# Heat, entropy and the factor $1/T$ for an ideal gas

Each comment is attached to one line of the argument, quoted in its heading.

### "A fixed amount of ideal gas is taken reversibly from one state to another."

Four premises are contained in this line.

1. The amount $n$ is fixed, and the equilibrium states are labelled by the absolute temperature $T>0$ and the volume $V>0$.
2. The gas obeys $PV=nRT$.
3. Its internal energy depends on temperature alone, $U=U(T)$. The derivative $C_V(T)=dU/dT$ is positive and continuously differentiable.
4. The process is reversible: the gas passes through equilibrium states, and the work it does in a small step is $P\,dV$.

Signs are fixed as follows. Heat $\delta Q$ is positive when it enters the gas, and work is positive when the gas does it. The first law then reads

$$dU=\delta Q-P\,dV .$$

The symbol $d$ marks the differential of a function of state. The symbol $\delta$ marks a small quantity for which no such function has been established.

### "Hence $\delta Q=C_V\,dT+(nRT/V)\,dV$."

Solve the first law for the heat: $\delta Q=dU+P\,dV$. For a general substance, $dU$ has two terms,

$$dU=\left(\frac{\partial U}{\partial T}\right)_V dT+\left(\frac{\partial U}{\partial V}\right)_T dV .$$

By premise 3 the second term vanishes and the first is $C_V(T)\,dT$. By premise 2 the pressure is $P=nRT/V$. Therefore

$$\delta Q=C_V(T)\,dT+\frac{nRT}{V}\,dV .$$

At constant volume $dV=0$ and $\delta Q=C_V\,dT$, so $C_V$ is the heat capacity at constant volume. It belongs to the whole amount $n$, not to one mole.

The coefficient of $dT$ stays $C_V$ even when the volume changes. The additional heat needed during an expansion is carried by the second term.

### "This form fails the cross-derivative test."

Write $\delta Q=M\,dT+N\,dV$ with

$$M=C_V(T),\qquad N=\frac{nRT}{V}.$$

Suppose there were a function $F(T,V)$ with $dF=\delta Q$. Comparing coefficients gives $M=\partial F/\partial T$ and $N=\partial F/\partial V$. Since $M$ and $N$ are continuously differentiable, $F$ has continuous second derivatives, and its mixed derivatives agree:

$$\left(\frac{\partial M}{\partial V}\right)_T=\frac{\partial^2F}{\partial V\,\partial T}=\frac{\partial^2F}{\partial T\,\partial V}=\left(\frac{\partial N}{\partial T}\right)_V .$$

The two outer members are, however,

$$\left(\frac{\partial M}{\partial V}\right)_T=0,\qquad \left(\frac{\partial N}{\partial T}\right)_V=\frac{nR}{V}.$$

They differ by $nR/V$, which is positive in every state. The assumed $F$ does not exist, and $\delta Q$ is inexact.

The same contradiction appears if one tries to construct $F$. The first coefficient requires $F=U(T)+g(V)$, with $g$ a function of volume alone. The second then requires $g'(V)=nRT/V$. The left side does not depend on $T$ and the right side does.

### "So heat depends on the path."

Take $T_1<T_2$ and $V_1<V_2$, and join $(T_1,V_1)$ to $(T_2,V_2)$ in two ways.

**Heat first, then expand.** The first stage has $dV=0$, and the second has $T=T_2$ throughout:

$$Q_{\mathrm I}=\int_{T_1}^{T_2}C_V\,dT+nRT_2\ln\frac{V_2}{V_1}.$$

**Expand first, then heat.** Now the expansion takes place at $T_1$:

$$Q_{\mathrm{II}}=nRT_1\ln\frac{V_2}{V_1}+\int_{T_1}^{T_2}C_V\,dT .$$

The integrals over $C_V$ are identical, because $C_V$ does not depend on the volume at which the heating is done. What remains is

$$Q_{\mathrm I}-Q_{\mathrm{II}}=nR\,(T_2-T_1)\ln\frac{V_2}{V_1}
=\int_{V_1}^{V_2}\!\int_{T_1}^{T_2}\frac{nR}{V}\,dT\,dV .$$

The failure of the cross-derivative test is thus a density. Integrated over the rectangle between the two paths, it gives the difference of the two heats. The hotter expansion takes in more heat because the gas pushes with a higher pressure at each volume.

### "Divide by $T$."

The factor can be found rather than guessed. Look for a differentiable function $\mu(T)$, not identically zero, that makes $\mu\,\delta Q$ exact. The cross-derivative condition for

$$\mu\,\delta Q=\mu(T)C_V(T)\,dT+\mu(T)\frac{nRT}{V}\,dV$$

is

$$0=\frac{\partial}{\partial V}\bigl[\mu C_V\bigr]=\frac{\partial}{\partial T}\left[\mu\,\frac{nRT}{V}\right]=\frac{nR}{V}\,\frac{d(\mu T)}{dT}.$$

Since $nR/V$ is not zero, $\mu T$ is a constant $c$, and $\mu=c/T$. Among factors that depend on temperature alone, $1/T$ is therefore determined up to a constant multiplier. The choice $c=1$ gives

$$\frac{\delta Q}{T}=\frac{C_V(T)}{T}\,dT+\frac{nR}{V}\,dV .$$

The division removes $T$ from the second coefficient. It leaves the first a function of $T$ alone.

### "The quotient is exact."

Equal cross derivatives are a necessary condition. Sufficiency is shown here by writing down the function. Choose a reference state $(T_0,V_0)$ and a constant $S_0$, and define

$$S(T,V)=S_0+\int_{T_0}^{T}\frac{C_V(T')}{T'}\,dT'+nR\ln\frac{V}{V_0}.$$

By the fundamental theorem of calculus,

$$\left(\frac{\partial S}{\partial T}\right)_V=\frac{C_V(T)}{T},\qquad
\left(\frac{\partial S}{\partial V}\right)_T=\frac{nR}{V}.$$

These are the two coefficients of $\delta Q/T$. Hence $dS=\delta Q/T$ for every reversible step, and $S$ is the entropy in Clausius's definition.

The constant $S_0$ may depend on $n$. Since $n$ is fixed, it cancels in the difference between two states of the same gas sample.

### "Therefore $S_2-S_1=\int C_V\,dT/T+nR\ln(V_2/V_1)$."

Let a reversible path be given by smooth functions $T(u)$ and $V(u)$, with $u$ running from 0 to 1. Along it,

$$\int\frac{\delta Q}{T}=\int_0^1\left[\frac{C_V(T)}{T}\frac{dT}{du}+\frac{nR}{V}\frac{dV}{du}\right]du=\int_0^1\frac{dS}{du}\,du=S_2-S_1 .$$

The shape of the path has dropped out. Subtracting the values of $S$ at the ends gives

$$S_2-S_1=\int_{T_1}^{T_2}\frac{C_V(T)}{T}\,dT+nR\ln\frac{V_2}{V_1}.$$

A path made of several smooth pieces gives the same result, because the contributions at the joints cancel.

The heat capacity stays under the integral sign as long as it varies with temperature. For a monatomic gas whose energy is the translational energy $U=\tfrac32nRT$, it is the constant $C_V=\tfrac32nR$, and

$$S_2-S_1=nR\left[\frac32\ln\frac{T_2}{T_1}+\ln\frac{V_2}{V_1}\right].$$

With pressure and volume as variables, insert $T_2/T_1=P_2V_2/(P_1V_1)$. The logarithm of the volume ratio then appears with weight $\tfrac32+1$:

$$S_2-S_1=nR\left[\frac32\ln\frac{P_2}{P_1}+\frac52\ln\frac{V_2}{V_1}\right].$$

The same state difference is described in both lines. The coefficient of $\ln(V_2/V_1)$ changes because a different variable accompanies the volume.

### "$1/T$ is *the* integrating factor."

The article "the" needs the restriction made above, that the factor depends on $T$ alone. Without it there are others. For any continuous function $g$ that is nowhere zero,

$$\frac{g(S)}{T}\,\delta Q=g(S)\,dS=dG,\qquad G(S)=\int^{S}g(S')\,dS' ,$$

so $g(S)/T$ is an integrating factor too. The monatomic gas supplies an example. Its entropy is $S=nR\ln(T^{3/2}V)$ plus a constant, with $T$ and $V$ measured in fixed units. The function $\exp[2S/(3nR)]$ is then proportional to $TV^{2/3}$. Dividing by $T$ leaves the factor $V^{2/3}$, and indeed

$$V^{2/3}\,\delta Q=\frac32nR\,V^{2/3}\,dT+nRT\,V^{-1/3}\,dV=d\!\left(\frac32nR\,TV^{2/3}\right).$$

Both factors lead to the same reversible adiabats. Setting $\delta Q=0$ makes $TV^{2/3}$ constant, and this is the condition that $S$ be constant.

### "The energy of an ideal gas depends on $T$ alone."

This is a premise here, and the exactness of $\delta Q/T$ is the conclusion. The implication can also be read backwards. Keep $PV=nRT$, but allow a twice continuously differentiable $U(T,V)$. Then

$$\frac{\delta Q}{T}=\frac1T\frac{\partial U}{\partial T}\,dT+\left[\frac1T\frac{\partial U}{\partial V}+\frac{nR}{V}\right]dV .$$

Subtract the $V$-derivative of the first coefficient from the $T$-derivative of the second. The mixed derivatives of $U$ cancel, the term $nR/V$ does not depend on $T$, and there remains

$$\frac{\partial}{\partial T}\left[\frac1T\frac{\partial U}{\partial V}+\frac{nR}{V}\right]-\frac{\partial}{\partial V}\left[\frac1T\frac{\partial U}{\partial T}\right]=-\frac1{T^2}\frac{\partial U}{\partial V}.$$

If $\delta Q/T$ is to be exact, this must vanish, so $(\partial U/\partial V)_T=0$. Given the equation of state, the exactness of $\delta Q/T$ and the statement $U=U(T)$ are equivalent. To prove one from the other and then the other from the first would be circular.

### "Around a reversible cycle the net heat is the enclosed area."

The area carries a sign. Plot $V$ to the right and $P$ upward, and let the cycle be a piecewise smooth closed curve that does not cross itself. The energy returns to its initial value, $\oint dU=0$, so the first law gives

$$Q_{\mathrm{net}}=\oint\delta Q=\oint P\,dV .$$

For a clockwise cycle with one upper and one lower branch, the gas expands along the upper branch and is compressed along the lower one. The integral is then $\int(P_{\mathrm{upper}}-P_{\mathrm{lower}})\,dV$, which is the enclosed area $A$. For other curves of the stated kind Green's theorem gives the same result. Thus

$$Q_{\mathrm{net}}=+A\ \text{(clockwise)},\qquad Q_{\mathrm{net}}=-A\ \text{(counterclockwise)}.$$

For the entropy, the equal end points give

$$\oint\frac{\delta Q}{T}=\oint dS=0 .$$

The two statements are compatible because the weight $1/T$ varies along the cycle.

### "What has the area to do with the cross derivatives?"

They are two forms of one quantity. Apply Green's theorem in the plane with $V$ to the right and $T$ upward, for a clockwise loop:

$$\oint\left(M\,dT+N\,dV\right)=\iint\left(\frac{\partial N}{\partial T}-\frac{\partial M}{\partial V}\right)dT\,dV=\iint\frac{nR}{V}\,dT\,dV .$$

The interior of the loop lies in the region $T>0$, $V>0$, because that region has no holes. Now replace $T$ by $P=nRT/V$ while keeping $V$. At fixed volume $dP=(nR/V)\,dT$, so the area element changes according to

$$\frac{nR}{V}\,dT\,dV=dP\,dV .$$

The factor is positive, so a clockwise loop remains clockwise. The mismatch $nR/V$ is therefore the factor that converts area in the $T$–$V$ plane into area in the $P$–$V$ plane. Its integral is the net heat.

### "The formula for $S_2-S_1$ holds for irreversible changes as well."

It does if both end states are equilibrium states covered by the premises, because $S$ is a function of state. The equality $dS=\delta Q/T$ was derived for reversible steps and does not carry over.

A free expansion separates the two statements. Let the gas in a rigid, thermally insulated vessel spread from $V_1$ into an evacuated part, until it fills the larger volume $V_2$. No heat enters and no work is done on the surroundings, so $U$ is unchanged. Since $C_V>0$, the function $U(T)$ is strictly increasing, and the final temperature equals the initial one. Hence

$$Q=0,\qquad S_2-S_1=nR\ln\frac{V_2}{V_1}>0 .$$

The entropy difference can be calculated along a reversible isothermal expansion between the same states. That substitute path takes in the heat $nRT\ln(V_2/V_1)$, which the actual process does not.

### "For example, a metal vapour at low pressure."

Consider copper vapour in a closed volume of a metal-deposition chamber. It is assumed to be a monatomic ideal gas with $C_V=\tfrac32nR$ that does not condense anywhere in the cycle. The results are those of this model.

The cycle is a rectangle in the $P$–$V$ plane with $P_1=$ 1 Pa, $P_2=$ 1.2 Pa, $V_1=$ 0.01 m³ and $V_2=$ 0.0125 m³. Its corners are passed in the clockwise order

$$A(P_1,V_1)\to B(P_2,V_1)\to C(P_2,V_2)\to D(P_1,V_2)\to A .$$

At $A$ the temperature is 1600 K. The equation of state gives $n=P_1V_1/(RT_A)=$ 7.52 × 10⁻⁷ mol. It also gives 1920 K at $B$, 2400 K at $C$ and 2000 K at $D$.

With $U=\tfrac32PV$, a step at constant volume takes in $Q=\tfrac32V\,\Delta P$. A step at constant pressure takes in $Q=\tfrac32P\,\Delta V+P\,\Delta V=\tfrac52P\,\Delta V$. The entropy changes follow from the formula in $P$ and $V$.

| Step | Heat | $Q$ (mJ) | $\Delta S$ (µJ/K) |
|---|---|---|---|
| $A\to B$ | $\tfrac32V_1(P_2-P_1)$ | 3.00 | 1.71 |
| $B\to C$ | $\tfrac52P_2(V_2-V_1)$ | 7.50 | 3.49 |
| $C\to D$ | $-\tfrac32V_2(P_2-P_1)$ | −3.75 | −1.71 |
| $D\to A$ | $-\tfrac52P_1(V_2-V_1)$ | −6.25 | −3.49 |

The heats add up to 0.500 mJ. Algebraically, the sum is

$$\left(\frac52-\frac32\right)(P_2-P_1)(V_2-V_1)=(P_2-P_1)(V_2-V_1),$$

which is the area of the rectangle. The entropy changes cancel in pairs, and their sum is 0.

The same numbers show the path dependence between $A$ and $C$. A straight line in the $P$–$V$ plane serves as a third path. Its heat is the energy change plus the area of a trapezium,

$$Q_{\mathrm{line}}=\frac32(P_2V_2-P_1V_1)+\frac12(P_1+P_2)(V_2-V_1).$$

| Path from $A$ to $C$ | $Q$ (mJ) | $\int\delta Q/T$ (µJ/K) |
|---|---|---|
| through $B$ | 10.50 | 5.20 |
| straight line | 10.25 | 5.20 |
| through $D$ | 10.00 | 5.20 |

Three different heats join the same two states, while the integral of $\delta Q/T$ has one value. The heats through $B$ and through $D$ differ by the area of the rectangle, 0.500 mJ.

"So heat depends on the path": the temperature is plotted against the entropy gained since $A$, in units of $nR$, for the paths through $B$ and through $D$, with $n=$ 7.52 × 10⁻⁷ mol and the corner pressures and volumes given above. Both curves run from $A$ at 1600 K to $C$ at 2400 K and cover the same entropy difference, but the path through $B$ is hotter in between. Since $\delta Q=T\,dS$, the area under each curve is its heat divided by $nR$, and the area between them is the difference of the two heats divided by $nR$.

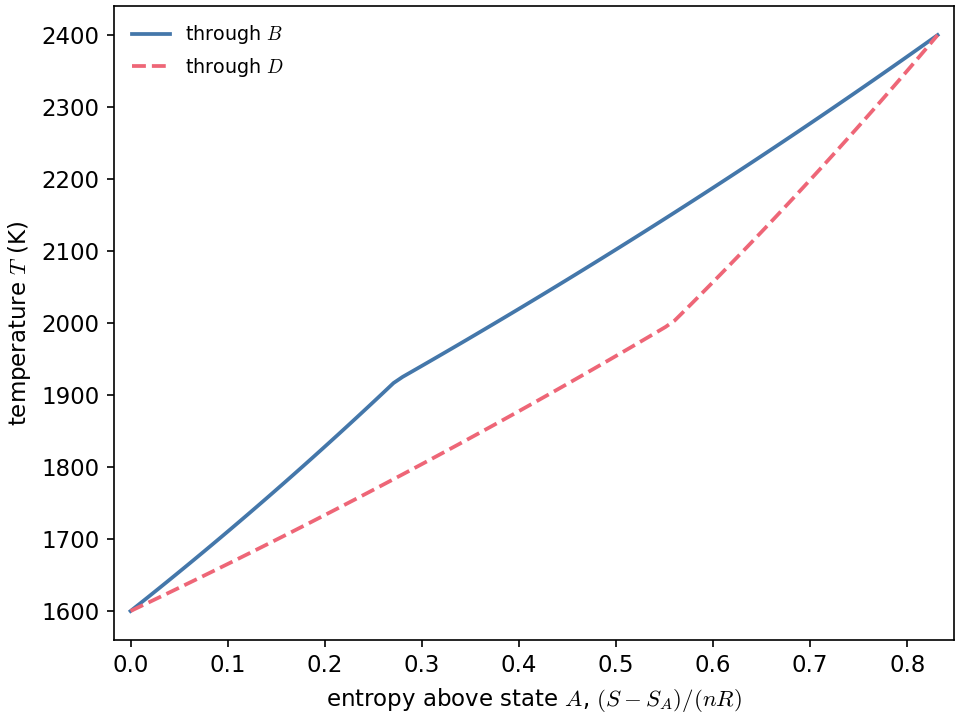

